# Averaging the current in a finite wire

A model wire is a chain of sites joined by hopping $t = 0.1$ Ry, with independent electrons starting in equilibrium at 300 K and a half-filled band. At time zero, all sites in the left half are raised by 0.001 Ry and all those in the right half lowered by as much. The electrons then evolve in time, and the current is recorded at the centre.

To extract a steady current, the program averages over the window marked by the grey arrow. In the long-wire limit, the result should be $Tu/\pi$, where $T$ is the transmission probability and $u = 0.002$ Ry the total bias.

Suppose this window is applied to the clean chain of 201 sites, the green crosses. Which average comes out, in the units of the vertical axis?

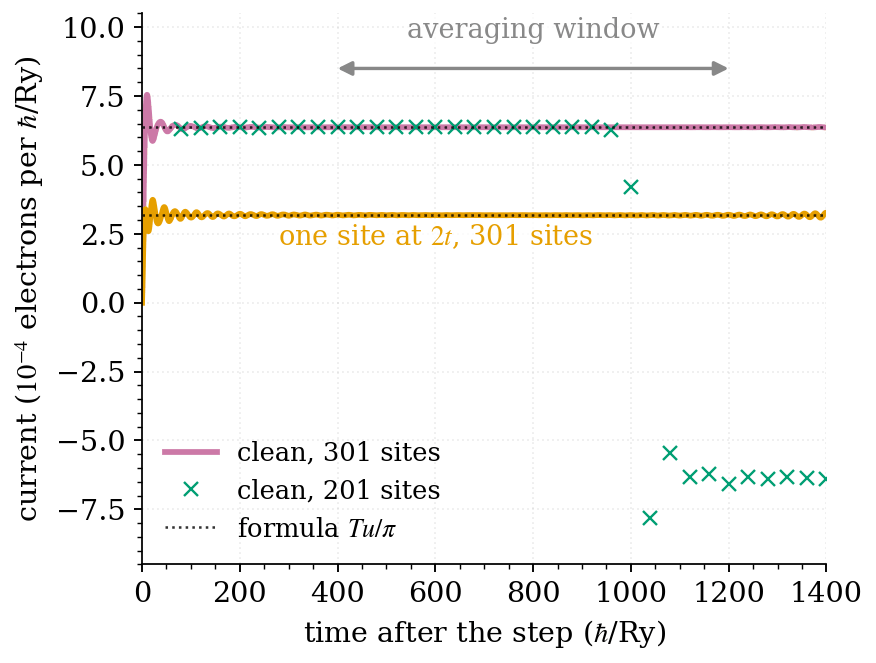

- **A.** About 6.4
- **B.** About 4.8
- **C.** About 3.3
- **D.** About 0

## Answer: C

Find where the crosses change sign. That moment divides the window roughly three to one, and the two plateaus have nearly equal size and opposite sign. The average is therefore about

$$\left(\tfrac34 - \tfrac14\right)\times 6.4 = 3.2,$$

and slightly more if you include the crosses in the changeover.

Now compare this with the orange curve, where one site has been shifted to energy $2t$. The averages nearly coincide. Judged by its average alone, a wire that scatters nothing would seem to have $T \approx 1/2$. The time trace separates the two cases: one current is steady, the other reverses.

The reversal comes from the chain's ends. Electrons near midband move 0.2 sites per $\hbar$/Ry, so they cover the 100 sites from an end to the centre in 500 $\hbar$/Ry. Yet the crosses show no break at that time. Electrons then arriving from the left have bounced off the left end, but they still started in the left half. Only after a full trip from centre to end and back, $200/0.2 = 1000$ $\hbar$/Ry, do the arrivals from the left come from the right half. The imbalance, and with it the current, changes sign.

## Why the others fail

**A** is the first plateau alone. The window's late start removes the switching transient, but its end falls after the full round trip, so the reversed current is averaged in too.

**B** would follow if the current stopped after the first plateau: $\tfrac34 \times 6.4 = 4.8$. The crosses go well below zero instead.

**D** needs equal times on both plateaus. A window from 800 to 1200 would come close to that; this one starts much earlier.

The chain length thus sets the latest useful end of the window. To keep this window, the round trip must exceed 1200 $\hbar$/Ry, which takes more than 241 sites, plus some margin for the width of the returning front. The 301-site chain has a round trip of 1500 $\hbar$/Ry, beyond the right edge of the plot.